# Energy acceptance of the radio-frequency linac bucket

## Statement

An ion of mass $m$ and charge $q>0$ travels along the axis $s$ of a linac whose accelerating field has angular frequency $\omega$ and free-space wavelength $\lambda=2\pi c/\omega$. The synchronous ion has kinetic energy $W_s$, speed $\beta_s c$ and phase $\phi_s$, with $-\pi/2<\phi_s<0$. For slow, nonrelativistic acceleration the separatrix of the longitudinal motion has the half-height

$$
\Delta E=\sqrt{\frac{2}{\pi}\,qE_0T\,\lambda\,\beta_s^3\,mc^2\,\bigl(\phi_s\cos\phi_s-\sin\phi_s\bigr)} .
$$

An ion that has the synchronous phase stays in the bucket if its kinetic energy differs from $W_s$ by less than $\Delta E$, and leaves it if the difference is larger. The full height of the bucket is $2\Delta E$. These energies are those of the whole ion, neither per charge nor per nucleon, and $\phi_s$ is in radians.

## Conventions and premises

**Phase.** The phase $\phi$ of an ion is the phase of the field at the moment when the ion crosses the centre of a gap. The field follows a cosine, so $\phi=0$ is the crest. A later ion has a larger $\phi$.

**Field.** Each cell has length $L$ and one gap. On the axis the field is $E(z)\cos(\omega t+\phi)$, where $z$ is measured from the gap centre, $t=0$ is the moment of crossing, and $E(z)$ is even. Define

$$
E_0=\frac1L\int E(z)\,dz,\qquad
T=\frac{\int E(z)\cos(\omega z/\beta_s c)\,dz}{\int E(z)\,dz}.
$$

Thus $E_0$ is the peak-in-time field averaged over the whole cell, drift space included, and $T$ is the transit-time factor. Both are positive.

The derivation uses these premises:

1. The motion is nonrelativistic, $W=\tfrac12 m\beta^2c^2$, and forces between ions are left out.
2. The speed is treated as constant within a gap, and the value of $T$ at $\beta_s$ is used for every ion in the bucket.
3. The cells have length $L=\beta_s\lambda$, so the synchronous ion meets every gap at the phase $\phi_s$.
4. Phase and energy deviation change little per cell, so differences per cell may be replaced by derivatives in $s$.
5. Acceleration is slow: $\beta_s$ is held at its local value while the phase-space curves are found.
6. The energy deviation $u=W-W_s$ satisfies $|u|\ll W_s$.

## Proof

### Step 1: energy equation

By premise 2 the ion is at $z=\beta_s ct$ in the gap. Its energy gain is

$$
\delta W=q\int E(z)\cos\!\left(\frac{\omega z}{\beta_s c}+\phi\right)dz .
$$

Expand the cosine of the sum. The term with $\sin(\omega z/\beta_s c)$ is odd in $z$ and integrates to zero against the even $E(z)$. What remains is

$$
\delta W=q\cos\phi\int E(z)\cos\frac{\omega z}{\beta_s c}\,dz=qE_0TL\cos\phi .
$$

Division by $L$, with premise 4, gives $dW/ds=qE_0T\cos\phi$. Subtracting the same equation for the synchronous ion yields

$$
\frac{du}{ds}=B(\cos\phi-\cos\phi_s),\qquad B=qE_0T. \tag{1}
$$

### Step 2: phase equation

An ion needs the time $ds/(\beta c)$ to cover $ds$. Relative to the synchronous ion its phase therefore changes as

$$
\frac{d\phi}{ds}=\frac{2\pi}{\lambda}\left(\frac1\beta-\frac1{\beta_s}\right). \tag{2}
$$

From $W=\tfrac12mc^2\beta^2$ follows $d\beta/dW=1/(mc^2\beta)$, hence

$$
\frac{d}{dW}\frac1\beta=-\frac{1}{mc^2\beta^3}.
$$

To first order in $u$ (premise 6), equation (2) becomes

$$
\frac{d\phi}{ds}=-Au,\qquad A=\frac{2\pi}{mc^2\beta_s^3\lambda}. \tag{3}
$$

The minus sign says that an ion with excess energy arrives earlier.

### Step 3: invariant

With $A$, $B$ and $\phi_s$ constant (premise 5), define

$$
I=\frac A2u^2+B\,U(\phi),\qquad U(\phi)=\sin\phi-\phi\cos\phi_s. \tag{4}
$$

Along a trajectory, (1) and (3) give

$$
\frac{dI}{ds}=Au\,B(\cos\phi-\cos\phi_s)+B(\cos\phi-\cos\phi_s)(-Au)=0 .
$$

Each ion therefore moves on a curve of constant $I$.

### Step 4: the separatrix

The derivative $U'(\phi)=\cos\phi-\cos\phi_s$ vanishes at $\phi_s$ and at $-\phi_s$. The second derivative is $U''(\phi)=-\sin\phi$. It is positive at $\phi_s<0$, which is a minimum, and negative at $-\phi_s>0$, which is a maximum. The point $(\phi_s,0)$ is thus a stable centre and $(-\phi_s,0)$ a saddle.

The separatrix is the curve through the saddle:

$$
\frac A2u^2=B\,[\,U(-\phi_s)-U(\phi)\,]. \tag{5}
$$

It closes on the left. As $\phi$ falls from $\phi_s$ to $-\phi_s-2\pi$, $U'$ is negative between these points, so $U$ rises steadily. At the far end it has the value $U(-\phi_s)+2\pi\cos\phi_s$, which exceeds $U(-\phi_s)$. There is therefore one phase $\phi_2$ in this interval with $U(\phi_2)=U(-\phi_s)$. The bucket extends from $\phi_2$ to $-\phi_s$.

### Step 5: the half-height

In (5), $u^2$ is largest where $U$ is smallest, at $\phi=\phi_s$. The depth of the well is

$$
U(-\phi_s)-U(\phi_s)=\int_{\phi_s}^{-\phi_s}(\cos\phi-\cos\phi_s)\,d\phi
=2(\phi_s\cos\phi_s-\sin\phi_s).
$$

Write $G(\phi_s)=\phi_s\cos\phi_s-\sin\phi_s$. Since $G(0)=0$ and $G'(\phi_s)=-\phi_s\sin\phi_s<0$ for $-\pi/2<\phi_s<0$, $G$ is positive in this range and the root is real. Equation (5) now gives

$$
\Delta E^2=\frac{4B}{A}\,G(\phi_s)
=4qE_0T\,\frac{mc^2\beta_s^3\lambda}{2\pi}\,G(\phi_s)
=\frac2\pi\,qE_0T\,\lambda\beta_s^3mc^2\,G(\phi_s),
$$

which is the stated result.

### Step 6: why this height is the acceptance

Let an ion start at $\phi_s$ with $|u|<\Delta E$. Then $I<B\,U(-\phi_s)$. To leave the interval from $\phi_2$ to $-\phi_s$ it would have to reach an end point, where $I\ge B\,U(-\phi_s)$. Conservation of $I$ forbids this, so the ion stays.

If instead $|u|>\Delta E$, then $I>B\,U(-\phi_s)$. Everywhere in the interval

$$
\frac A2u^2\ge I-B\,U(-\phi_s)>0 .
$$

Thus $u$ keeps its sign and $|d\phi/ds|=A|u|$ has a positive lower bound. The ion leaves the interval after a finite distance. $\blacksquare$

## Consequences that test the premises

**Slow acceleration.** Near the centre put $\phi=\phi_s+\eta$. Equations (1) and (3) become $du/ds=-B\eta\sin\phi_s$ and $d\eta/ds=-Au$, so $d^2\eta/ds^2=-k^2\eta$ with

$$
k^2=-AB\sin\phi_s=\frac{2\pi qE_0T\sin|\phi_s|}{mc^2\beta_s^3\lambda}.
$$

At fixed $E_0T$, $\lambda$ and $\phi_s$, $k$ varies as $W_s^{-3/4}$. The relative change of $k$ per radian of oscillation is therefore

$$
\varepsilon=\frac{|dk/ds|}{k^2}=\frac{3\,qE_0T\cos\phi_s}{4W_sk}.
$$

Premise 5 requires $\varepsilon\ll1$.

**Smoothing.** Treat a cell as an energy kick followed by a drift of length $L$. For small deviations its matrix, acting on $(\eta,u)$, is

$$
\begin{pmatrix}1&-AL\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\-BL\sin\phi_s&1\end{pmatrix}.
$$

Its determinant is 1 and its trace is $2-(kL)^2$. The phase advance $\mu$ per cell follows from $2\cos\mu=2-(kL)^2$, or $\sin(\mu/2)=kL/2$. For $kL\ll1$ this gives $\mu\approx kL$, the smooth result.

**Linearisation.** If (2) is kept without expansion, the term $Au^2/2$ in (4) is replaced by

$$
K(u)=\frac{2\pi W_s}{\lambda\beta_s}\left(\sqrt{1+\frac{u}{W_s}}-1\right)^2,
$$

because $-dK/du$ equals the right side of (2). Setting $K=2B\,G(\phi_s)$ and using $\Delta E^2=4BG/A$ gives $\sqrt{1+u/W_s}-1=\pm\Delta E/(2W_s)$. For $\Delta E<2W_s$ the upper and lower edges are

$$
u_\pm=\pm\Delta E+\frac{\Delta E^2}{4W_s}.
$$

Linearisation thus omits a common upward shift of $\Delta E^2/(4W_s)$ and leaves the full height $u_+-u_-=2\Delta E$ unchanged.

## Numerical illustration: triply charged arsenic

Take As$^{3+}$ with ion mass 74.92 amu, $W_s=$ 1.2 MeV and $\phi_s=$ −25°. The model linac has an assumed frequency of 40 MHz, an assumed mean axial field amplitude $E_0=$ 10 kV/m and an assumed transit-time factor $T=$ 0.8. The low field is chosen to meet the premise of slow acceleration.

| Quantity | Value |
|---|---|
| $mc^2$ | 6.98 × 10⁴ MeV |
| $\beta_s=\sqrt{2W_s/mc^2}$ | 0.00586 |
| $\lambda$ | 7.49 m |
| $L=\beta_s\lambda$ | 44.0 mm |
| $qE_0T$ | 24 keV/m |
| $\phi_s\cos\phi_s-\sin\phi_s$ | 0.0272 |

Insertion into the stated formula gives

$\Delta E=$ 6.62 keV,

or 0.551 % of the synchronous energy. The bucket extends in phase from −50.5° to 25°.

The premises can be tested with the same inputs. The slowness parameter is $\varepsilon=$ 0.0175, and the synchronous energy rises by 14.7 % over one small oscillation of length 8.08 m. The oscillation advances by $kL=$ 0.0342 rad per cell. The shift omitted by linearisation is 9.12 eV. For this model linac, an ion at the synchronous phase is therefore retained if its energy lies within 6.62 keV of 1.2 MeV, to the order of the premises.

The half-height $\Delta E$ of the bucket is plotted against the synchronous phase $\phi_s$ for the same ion, with $W_s=$ 1.2 MeV, the frequency of 40 MHz, $E_0=$ 10 kV/m and $T=$ 0.8 held fixed. It falls steadily as $\phi_s$ approaches the crest at $\phi_s=0$, and the vertical line marks the phase of −25° used above, where $\Delta E=$ 6.62 keV.

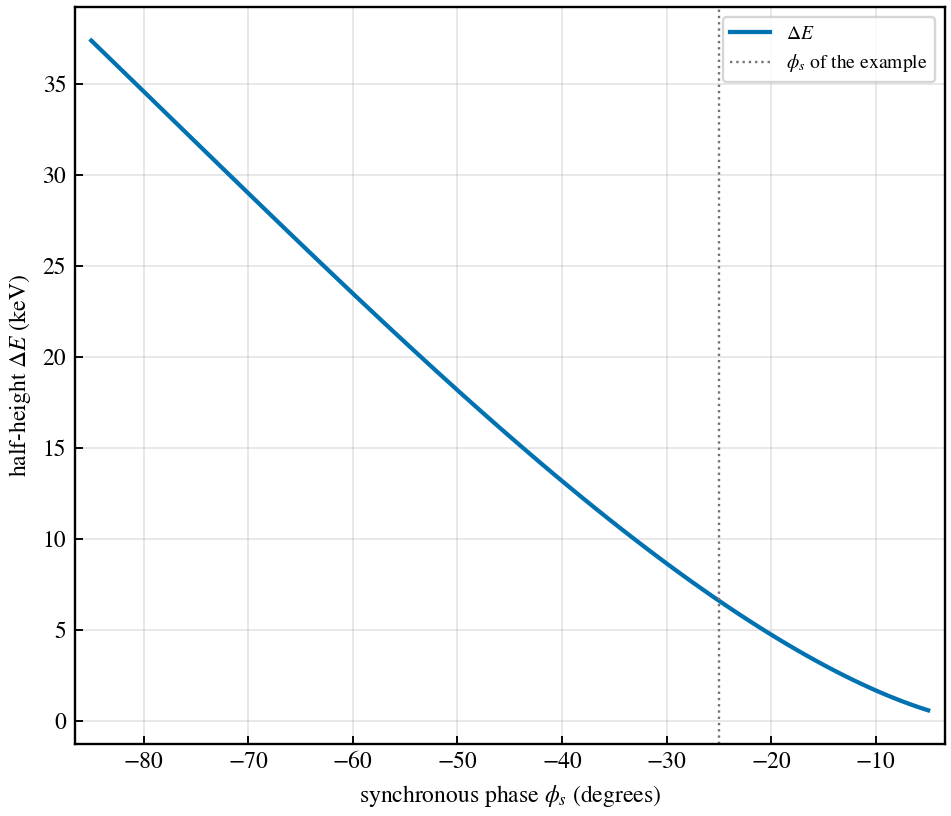

